# Can I get the six-sigma threshold voltage from a Gaussian fitted near the median?

## Question

I am building a statistical model of an n-channel fully depleted SOI transistor. Its threshold voltage is a long-channel value minus a roll-off that depends on the gate length $L$:

$$V_T=V_\infty-R,\qquad R(L)=C\exp\left(-\frac{L}{2\lambda}\right).$$

The scale length is $\lambda$ = 7 nm. For the model device I assume a Gaussian gate length with mean $L_0$ = 30 nm and standard deviation $\sigma_L$ = 2 nm, a long-channel threshold $V_\infty$ = 400 mV, and a roll-off at the mean length of $R_0=R(L_0)$ = 50 mV.

I need the low threshold at six sigma. Since $L$ is Gaussian and its scatter is smaller than $\lambda$, can I fit a Gaussian to the centre of the roll-off distribution and go out six of its standard deviations? If not, how far off would I be?

## Answer

No. In this model the roll-off is lognormal, and the Gaussian fit puts the six-sigma threshold 24.96 mV too high. I first follow the proposal to its wrong result, then locate the faulty line and replace it.

### Premises and conventions

I take $C>0$, $\lambda$ and $V_\infty$ as fixed, so that the gate length is the single random variable. The exponential law and the Gaussian law for $L$ are both taken to hold on the whole real line; the unphysical lengths $L\le 0$ then carry a probability of 3.7 × 10⁻⁵¹. Every number below rests on your assumed parameters and belongs to the model.

Define

$$Z=\frac{L_0-L}{\sigma_L},\qquad s=\frac{\sigma_L}{2\lambda}.$$

The variable $Z$ is a standard normal variable, positive for short gates, and here $s$ = 0.143. Its one-sided tail probability is

$$Q(z)=P(Z>z)=\tfrac12\,\mathrm{erfc}\left(\frac{z}{\sqrt2}\right).$$

The "$z$-sigma roll-off" $R_z$ is the value that a fraction $Q(z)$ of the devices exceeds. The same fraction has a threshold below $V_z=V_\infty-R_z$. Six sigma thus stands for a probability, $Q(6)$ = 9.87 × 10⁻¹⁰.

### The wrong attempt

**This attempt is wrong, and so is the number it ends with.**

*Find the centre.* The roll-off falls monotonically with $L$. Half of the gates are shorter than $L_0$, so half of the devices have a roll-off above $R_0$:

$$\text{median of }R=R_0.\tag{W1}$$

*Find the width.* On a normal probability plot, which shows $R_z$ against $z$, a Gaussian is a straight line whose slope is its standard deviation. Fitting near the median means taking the tangent at $z=0$:

$$\sigma_{\rm fit}=\sigma_L\left|\frac{dR}{dL}\right|_{L_0}=\frac{\sigma_L}{2\lambda}R_0=sR_0.\tag{W2}$$

This gives $\sigma_{\rm fit}$ = 7.14 mV.

*Check the fit.* A gate one $\sigma_L$ short has a roll-off of 57.68 mV, where the line gives 57.14 mV. A gate one $\sigma_L$ long has 43.34 mV, where the line gives 42.86 mV. The deviations are 0.93 % and 1.1 %.

*Extrapolate.* "The line fits, so $R$ is Gaussian, and for every $z$ its quantile is"

$$R_z^{\rm G}=R_0+z\,\sigma_{\rm fit}=R_0(1+zs).\tag{W3}$$

**Wrong result:** the six-sigma roll-off is 92.86 mV, and a fraction 9.87 × 10⁻¹⁰ of the devices has a threshold below 307.14 mV.

### The symptom

Each roll-off belongs to one gate length, so we can ask which device the answer describes. Setting $R(L^*)=R_z^{\rm G}$ and taking the logarithm gives

$$L^*=L_0-2\lambda\ln(1+zs),\qquad z^*=\frac{L_0-L^*}{\sigma_L}=\frac{\ln(1+zs)}{s}.\tag{1}$$

For $z=6$ this is $L^*$ = 21.33 nm, which lies $z^*$ = 4.33 standard deviations below the mean length. The supposed six-sigma device has a 4.33-sigma gate.

Every gate shorter than $L^*$ has a roll-off above $R_6^{\rm G}$, and the Gaussian law for $L$ says that these gates make up a fraction $Q(z^*)$ = 7.35 × 10⁻⁶. The attempt assigned 9.87 × 10⁻¹⁰ to the very same set of devices. One event has received two probabilities, so the attempt contradicts its own premise.

The long-gate side shows a second symptom. At $z=-6$, line (W3) gives 7.14 mV, which by (1) needs a gate 13.6 standard deviations longer than the mean. For $z<-1/s$, that is, beyond 7.0 standard deviations on that side, the line gives a negative roll-off. No gate length produces one, because $C\exp(-L/2\lambda)$ is positive.

### The faulty line

Lines (W1) and (W2) are correct: they give the median and the slope at the median. The fault is in **(W3)**, which uses a tangent as though it were the whole curve.

Substituting $L=L_0-\sigma_L Z$ into the roll-off law gives

$$R=C\,e^{-L_0/2\lambda}\,e^{\sigma_L Z/2\lambda}=R_0\,e^{sZ}.\tag{2}$$

At $Z=z$, line (W3) keeps the first two terms of the series of this exponential. With $u=zs$, the part it drops is

$$\Delta_z=R_0\left(e^{u}-1-u\right)=R_0\int_0^u(u-t)\,e^{t}\,dt=R_0\left(\frac{u^2}{2}+\frac{u^3}{6}+\cdots\right).\tag{3}$$

For $z>0$ the integrand is positive, so the fit underestimates the roll-off at every short-gate quantile.

The expansion parameter in (3) is $zs=z\sigma_L/2\lambda$. Comparing $\sigma_L$ with $\lambda$, as the question does, tests $s$ and leaves out the factor $z$. The check at one sigma probed $u$ = 0.143, whereas the answer was read off at $u$ = 0.857. Since every term of the series is positive and at least quadratic in $u$, the error at six sigma is more than $6^2$ times the error at one sigma. Here the ratio $\Delta_6/\Delta_1$ is 46.6.

### The mended derivation

Keep (2) unexpanded. Its logarithm,

$$\ln\frac{R}{R_0}=sZ,$$

is Gaussian with mean zero and standard deviation $s$, which is the definition of a lognormal $R$. Because $R$ increases monotonically with $Z$, the event $R>r$ is the same as the event $Z>\ln(r/R_0)/s$. For $r>0$, therefore,

$$P(R>r)=Q\left(\frac{\ln(r/R_0)}{s}\right).\tag{4}$$

The density is minus the derivative of (4) with respect to $r$:

$$p(r)=\frac{1}{\sqrt{2\pi}\,s\,r}\exp\left[-\frac{\ln^2(r/R_0)}{2s^2}\right].$$

At $r=R_0$ it equals $1/(\sqrt{2\pi}\,\sigma_{\rm fit})$, the peak height of the fitted Gaussian. The two distributions share their median and their density at the median, so neither quantity can tell them apart.

**Quantile.** Setting (4) equal to $Q(z)$ gives $\ln(R_z/R_0)=zs$, or

$$\boxed{R_z=R_0\exp\left(\frac{z\,\sigma_L}{2\lambda}\right)}\tag{5}$$

This replaces (W3). It equals $R(L_0-z\sigma_L)$, so the $z$-sigma device now has the $z$-sigma gate, and it is positive for every $z$. Both symptoms are gone.

The lognormal quantile (5) and the Gaussian line (W3), plotted against $z$ for $R_0$ = 50 mV and $s$ = 0.143, touch at the median and separate on both sides. At $z=6$ the line lies 24.96 mV below the curve, which reaches the line's six-sigma value $R_6^{\rm G}$ already at $z^*$ = 4.33. On the long-gate side the line turns negative beyond 7.0 standard deviations, while the lognormal roll-off stays positive.

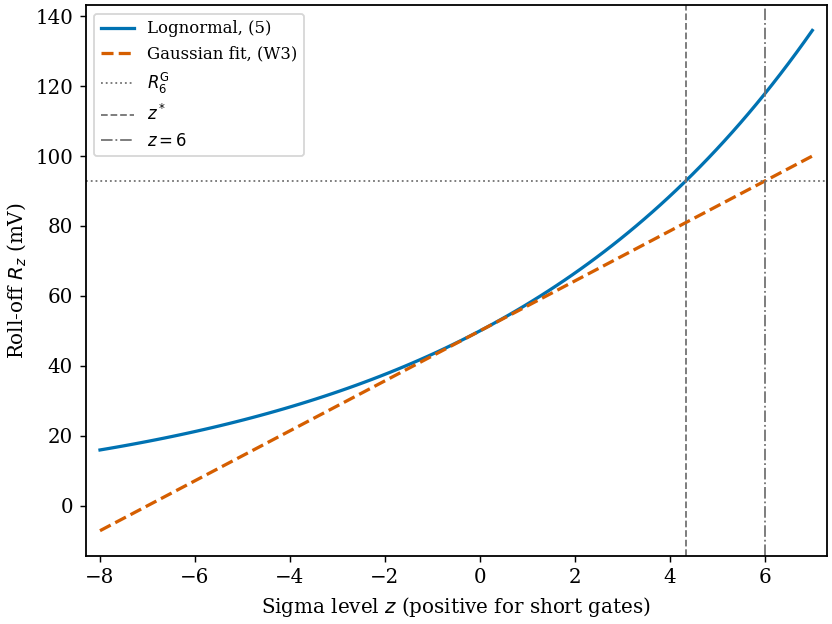

At six sigma the gate length is 18.0 nm, the roll-off is **117.82 mV**, and the threshold is **282.18 mV**.

**Mean and variance.** Completing the square, $nsz-z^2/2=-(z-ns)^2/2+n^2s^2/2$, gives the moments

$$\langle R^n\rangle=\frac{R_0^n}{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{nsz-z^2/2}\,dz=R_0^n\,e^{n^2s^2/2}.$$

For $n=1$, with $s^2/2=\sigma_L^2/8\lambda^2$,

$$\boxed{\langle R\rangle=R_0\exp\left(\frac{\sigma_L^2}{8\lambda^2}\right)}\tag{6}$$

and $n=2$ gives the standard deviation

$$\sigma_R=\sqrt{\langle R^2\rangle-\langle R\rangle^2}=R_0\,e^{s^2/2}\sqrt{e^{s^2}-1}.\tag{7}$$

The values are $\langle R\rangle$ = 50.51 mV and $\sigma_R$ = 7.25 mV. The mean roll-off exceeds the median, so the mean threshold lies 0.51 mV below the threshold of the nominal device.

A Gaussian with this correct mean and standard deviation does not repair the tail. It gives $\langle R\rangle+6\sigma_R$ = 94.03 mV, which is still 23.79 mV short of (5). The error lies in the assumed shape of the distribution.

**Extrapolating from the centre.** Three central threshold quantiles suffice to fix the tail under the stated premises. Form the two one-sigma steps away from the median threshold $V_0$:

$$a=V_0-V_1=R_0\left(e^{s}-1\right),\qquad b=V_{-1}-V_0=R_0\left(1-e^{-s}\right).$$

A Gaussian has $a=b$. Here $a$ = 7.68 mV and $b$ = 6.66 mV, so the asymmetry was already present in the numbers of the one-sigma check. Dividing the two steps gives $a/b=e^s$. Since $a-b=R_0(e^s-1)(1-e^{-s})$, we also have $R_0=ab/(a-b)$. Inserting both into (5) gives

$$V_z=V_0-\frac{ab}{a-b}\left[\left(\frac ab\right)^{z}-1\right].\tag{8}$$

Each further sigma lowers the threshold by a step that is $a/b$ = 1.154 times the previous one, whereas (W3) made all the steps equal. Equation (8) returns the six-sigma threshold found above without separate knowledge of $V_\infty$, $C$ or $\lambda$.

### The size of the error

The table compares (W3) with (5). The column $z^*$ gives the sigma level that the Gaussian value really reaches, from (1). The last column is the fraction of devices that exceed the Gaussian value, divided by the fraction claimed for it.

| $z$ | Gaussian $R_z^{\rm G}$ (mV) | Lognormal $R_z$ (mV) | Shortfall $\Delta_z$ (mV) | $z^*$ | $Q(z^*)/Q(z)$ |
|---|---|---|---|---|---|
| 1 | 57.14 | 57.68 | 0.54 | 0.93 | 1.10 |
| 2 | 64.29 | 66.54 | 2.25 | 1.76 | 1.73 |
| 3 | 71.43 | 76.75 | 5.32 | 2.50 | 4.64 |
| 4 | 78.57 | 88.54 | 9.97 | 3.16 | 24.6 |
| 5 | 85.71 | 102.14 | 16.42 | 3.77 | 281 |
| 6 | 92.86 | 117.82 | 24.96 | 4.33 | 7450 |

**In voltage.** The six-sigma threshold lies 67.82 mV below the median, and the fit allows for 42.86 mV. It misses 36.8 % of the required margin. Measured in the fitted standard deviation, that margin is $(e^{6s}-1)/s$ = 9.49 units wide instead of 6.

**In probability.** The limit of 307.14 mV is crossed 7450 times as often as claimed. Take an array with an assumed size of $N$ = 1000000 devices and independent gate lengths, and count a device as failed if its threshold lies below that limit. With a failure probability $q$ per device, the expected number of failures is $Nq$ and the probability of none is $(1-q)^N$. The fit predicts 9.87 × 10⁻⁴ failures per array and a probability of 0.9990 that the array has none. The lognormal law gives 7.35 failures and a probability of 6.5 × 10⁻⁴.

**In reach of the fit.** The relative shortfall of the roll-off depends on $u=zs$ alone:

$$\frac{\Delta_z}{R_z}=1-(1+u)\,e^{-u}.$$

Its derivative $ue^{-u}$ is positive for $u>0$, so a given tolerance sets a single upper limit on $u$. For a tolerance of 5 % the limit is $u$ = 0.355. With your gate-length scatter the fit meets that tolerance up to $z$ = 2.49; at six sigma its relative shortfall is 21.2 %.

**In gate-length control.** To keep 307.14 mV as a true six-sigma limit at the same $L_0$, the length $L^*$ must lie six standard deviations below the mean. The scatter would have to fall from 2 nm to $(L_0-L^*)/6$ = 1.44 nm.